# Lithium among fixed aluminium acceptors: pairing parameters from relaxation times

## Problem

Lithium diffuses in aluminium-doped silicon at 200 °C. The model has three premises.

1. Free Li⁺ ions, of density $f$, have a constant diffusivity $D$. The acceptors, of uniform total density $N_A$, and the Li–Al pairs, of density $p$, are immobile.
2. An acceptor binds at most one ion, and pairing is in local equilibrium: $p=Kf\,(N_A-p)$ with a constant $K>0$. The total lithium density is $C=f+p$.
3. There is no internal electric field, so the lithium flux is $J=-D\,\partial f/\partial x$.

Four slabs of thickness $L$ = 0.05 mm have faces that lithium cannot cross. Slab 0 contains no aluminium, slabs 1 to 3 share the same $N_A$, and $D$ is the same in all four. Slab $i$ holds a mean lithium density $C_i$, its load, with a small modulation proportional to $\cos(\pi x/L)$ that decays with the time constant $\tau_i$. The readings below are made for the exercise and rounded, so the parameters inferred from them belong to the model.

| Slab | Aluminium | $C_i$ (cm⁻³) | $\tau_i$ (s) |
|---|---|---|---|
| 0 | no | any | 9700 |
| 1 | yes | 10¹⁷ | 80500 |
| 2 | yes | 10¹⁸ | 20800 |
| 3 | yes | 5.0 × 10¹⁷ | 44900 |

Each time has a relative standard error $\varepsilon$ = 2 %, and the common thickness has $\varepsilon_L$ = 1 %. The loads share one calibration factor, uncertain by $\varepsilon_C$ = 3 %, and their ratios are taken as free of error. All these errors are independent and are to be carried to first order.

(a) Derive the effective diffusivity of the total lithium density and relate it to $\tau_i$.

(b) Infer $D$, $K$ and $N_A$ from slabs 0, 1 and 2, and show that the solution is unique.

(c) Derive the standard errors of these parameters.

(d) Test the model with slab 3.

## Solution

### (a) Effective diffusivity

Solving the equilibrium condition for $p$ gives

$$p=\frac{KN_Af}{1+Kf},\qquad C=f+\frac{KN_Af}{1+Kf},\qquad \frac{dC}{df}=1+\frac{KN_A}{(1+Kf)^2}. \tag{1}$$

The derivative is positive, so $f$ is a single-valued function of $C$. Since $N_A$ is uniform, $\partial f/\partial x=(df/dC)\,\partial C/\partial x$, and the flux becomes $J=-D_{\rm eff}\,\partial C/\partial x$ with

$$\boxed{D_{\rm eff}=\frac{D}{1+KN_A/(1+Kf)^2}} \tag{2}$$

This rises from $D/(1+KN_A)$ for $f\to0$ towards $D$ as the acceptors fill.

Conservation of lithium reads $\partial C/\partial t=\partial_x(D_{\rm eff}\,\partial_xC)$. To first order in the modulation, $D_{\rm eff}$ takes its value at the mean load. The mode $\cos(\pi x/L)\,e^{-t/\tau_i}$ carries no flux at $x=0$ and $x=L$, and it solves the linearised equation if

$$\tau_i=\frac{L^2}{\pi^2D_{\rm eff}(C_i)}. \tag{3}$$

### (b) Inversion

In slab 0, $N_A=0$ and $D_{\rm eff}=D$ at any load. Hence $D=L^2/(\pi^2\tau_0)$ = 2.61 × 10⁻¹⁰ cm²/s.

For the other slabs, $L$ and $D$ cancel from the ratio of times. Define the retardation

$$r_i=\frac{\tau_i}{\tau_0}-1=\frac{w^2}{(1+Kf_i)^2},\qquad w=\sqrt{KN_A}. \tag{4}$$

The free density $f_i$ is not among the data and has to be eliminated. Equation (4) gives $1+Kf=w/\sqrt r$, and (1) can be written as

$$KC=(1+Kf)-1+w^2-\frac{w^2}{1+Kf}=\frac{w}{\sqrt r}-1+w^2-w\sqrt r .$$

Dividing by $w$ yields a straight line in the load:

$$z\equiv\frac1{\sqrt r}-\sqrt r=b+sC,\qquad b=\frac1w-w,\qquad s=\frac Kw=\sqrt{\frac{K}{N_A}}. \tag{5}$$

The readings transform as follows.

| Slab | $r_i$ | $z_i$ |
|---|---|---|
| 1 | 7.299 | -2.332 |
| 2 | 1.144 | -0.135 |
| 3 | 3.629 | -1.380 |

With $\Delta=z_2-z_1$, slabs 1 and 2 fix the line and the parameters:

$$s=\frac{\Delta}{C_2-C_1},\qquad b=\frac{C_2z_1-C_1z_2}{C_2-C_1}, \tag{6}$$

$$w=\frac{\sqrt{b^2+4}-b}{2},\qquad K=sw,\qquad N_A=\frac ws. \tag{7}$$

The function $1/w-w$ falls monotonically through all real values for $w>0$, so each $b$ gives one positive $w$. Likewise $z$ falls monotonically with $r$, so for $C_2>C_1$ the slope is positive when $\tau_2<\tau_1$. A unique solution with positive $K$ and $N_A$ therefore exists if $\tau_0<\tau_2<\tau_1$, which the data satisfy.

Numerically, $s$ = 2.44 × 10⁻¹⁸ cm³, $b$ = -2.576 and $w$ = 2.918. These give $K$ = 7.12 × 10⁻¹⁸ cm³ and $N_A$ = 1.20 × 10¹⁸ cm⁻³, with the product $KN_A$ = 8.52.

The free density follows from $f_i=(w/\sqrt{r_i}-1)/K$. In slab 2 the free fraction $f/C$ is 0.24, whereas $D_{\rm eff}/D=df/dC$ is 0.47. The modulation thus relaxes faster than it would with the diffusivity $Df/C$.

### (c) Propagation of errors

Let $e_i=\delta\ln\tau_i$ and $e_L=\delta\ln L$, and let $e_C$ be the relative error of the load calibration. From (3), $\delta\ln D=2e_L-e_0$.

Equations (4) and (5) give

$$\delta r_i=(1+r_i)(e_i-e_0),\qquad \frac{dz}{dr}=-\frac{1+r}{2r^{3/2}},$$

so that

$$\delta z_i=-a_i\,(e_i-e_0),\qquad a_i=\frac{(1+r_i)^2}{2r_i^{3/2}}. \tag{8}$$

Here $a_1$ = 1.75, $a_2$ = 1.88 and $a_3$ = 1.55. The reference time enters every $z_i$, so the $z_i$ are correlated, and the variances must be summed over the independent errors $e_i$.

From $b=1/w-w$ follows $\delta b=-(w+1/w)\,\delta\ln w$. A common factor in the loads leaves $b$ unchanged and divides $s$ by that factor. With $M=(C_2-C_1)(w+1/w)$, equations (6) and (8) give

$$\delta\ln w=\frac{C_2a_1(e_1-e_0)-C_1a_2(e_2-e_0)}{M},$$

$$\delta\ln s=\frac{a_1(e_1-e_0)-a_2(e_2-e_0)}{\Delta}-e_C .$$

By (7), their sum is $\delta\ln K$ and their difference is $\delta\ln N_A$:

$$\delta\ln K=\sum_{i=0}^{2}k_ie_i-e_C,\qquad \delta\ln N_A=\sum_{i=0}^{2}n_ie_i+e_C, \tag{9}$$

$$k_1=a_1\left(\frac{C_2}{M}+\frac1\Delta\right),\qquad k_2=-a_2\left(\frac{C_1}{M}+\frac1\Delta\right),\qquad k_0=-k_1-k_2,$$

$$n_1=a_1\left(\frac{C_2}{M}-\frac1\Delta\right),\qquad n_2=-a_2\left(\frac{C_1}{M}-\frac1\Delta\right),\qquad n_0=-n_1-n_2.$$

| Coefficient of | $e_0$ | $e_1$ | $e_2$ | $e_L$ | $e_C$ |
|---|---|---|---|---|---|
| $\delta\ln D$ | −1 | 0 | 0 | 2 | 0 |
| $\delta\ln K$ | -0.47 | 1.39 | -0.92 | 0 | −1 |
| $\delta\ln N_A$ | -0.59 | -0.20 | 0.79 | 0 | 1 |

Independent errors add in quadrature, so the relative standard errors obey

$$\sigma_D^2=\varepsilon^2+4\varepsilon_L^2,\qquad \sigma_K^2=\varepsilon^2\sum_i k_i^2+\varepsilon_C^2,\qquad \sigma_N^2=\varepsilon^2\sum_i n_i^2+\varepsilon_C^2 .$$

The calibration cancels from the product $KN_A$, for which $\sigma_{KN}^2=\varepsilon^2\sum_i(k_i+n_i)^2$.

| Parameter | Value | Relative standard error |
|---|---|---|
| $D$ | 2.61 × 10⁻¹⁰ cm²/s | 2.8 % |
| $K$ | 7.12 × 10⁻¹⁸ cm³ | 4.6 % |
| $N_A$ | 1.20 × 10¹⁸ cm⁻³ | 3.6 % |
| $KN_A$ | 8.52 | 3.2 % |

The correlation coefficient of $\ln K$ and $\ln N_A$ is

$$\frac{\varepsilon^2\sum_i k_in_i-\varepsilon_C^2}{\sigma_K\sigma_N},$$

which equals -0.72. The errors of the two factors partly cancel, and the product is better determined than either factor.

If both loads are lowered at a fixed ratio, $a_i$ and $C_i/M$ stay finite while $\Delta=s(C_2-C_1)$ tends to zero. The coefficients $k_1$, $k_2$, $n_1$ and $n_2$ then diverge as $1/\Delta$, but the sums $k_i+n_i$ stay finite. Dilute samples therefore determine the product $KN_A$, and separating its factors requires loads that fill part of the acceptors.

### (d) Test with slab 3

With $\lambda=(C_3-C_1)/(C_2-C_1)$, the line (5) predicts

$$\hat z_3=(1-\lambda)z_1+\lambda z_2,\qquad \sqrt{\hat r_3}=\frac{\sqrt{\hat z_3^{\,2}+4}-\hat z_3}{2}.$$

The predicted time is $\tau_0(1+\hat r_3)$ = 4.42 × 10⁴ s, against the reading of 44900 s.

The residual $\rho=z_3-\hat z_3$ is independent of the thickness and of the load calibration. By (8),

$$\delta\rho=-a_3(e_3-e_0)+(1-\lambda)a_1(e_1-e_0)+\lambda a_2(e_2-e_0),$$

so its variance is

$$\sigma_\rho^2=\varepsilon^2\left\{a_3^2+(1-\lambda)^2a_1^2+\lambda^2a_2^2+\left[a_3-(1-\lambda)a_1-\lambda a_2\right]^2\right\}.$$

The data give $\rho$ = -0.025 and $\sigma_\rho$ = 0.041. The residual is smaller than its standard error, so slab 3, which was not used in the inversion, is consistent with (2) and the inferred parameters.

The relaxation time falls from the dilute limit $\tau_0(1+KN_A)$ = 9.23 × 10⁴ s towards $\tau_0$ = 9700 s as the load rises past $N_A$ and the acceptors fill. The curve is $\tau(C)$ from (2) and (3), with the inferred $D$, $K$ and $N_A$ and with $L$ = 0.05 mm. It passes through the readings of slabs 1 and 2 by construction, while that of slab 3 lies close to it without any adjustment.

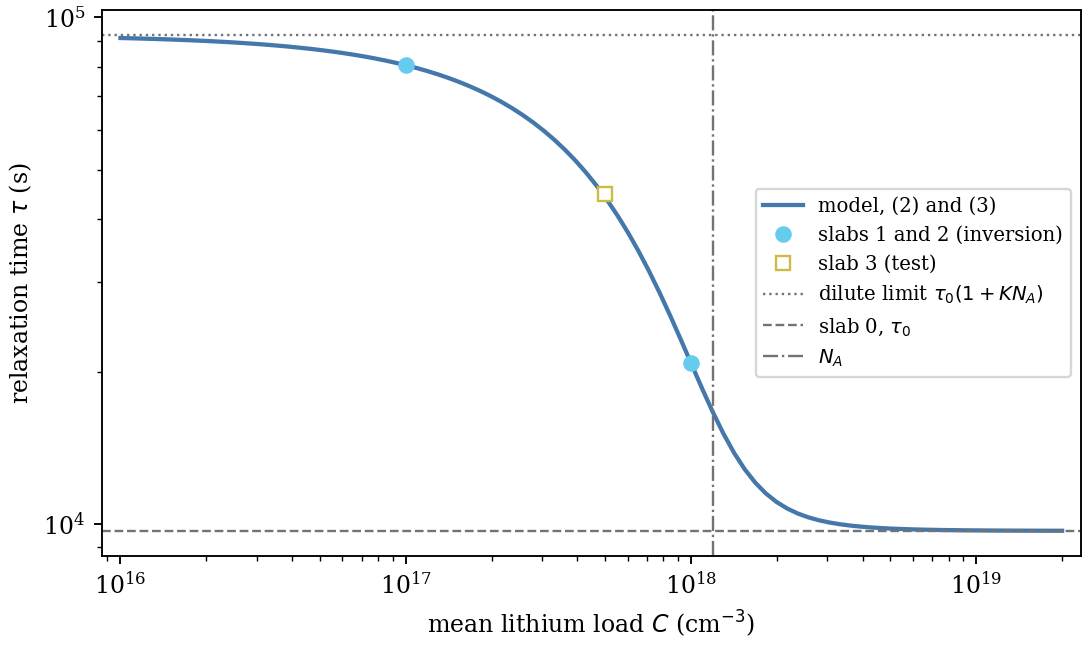

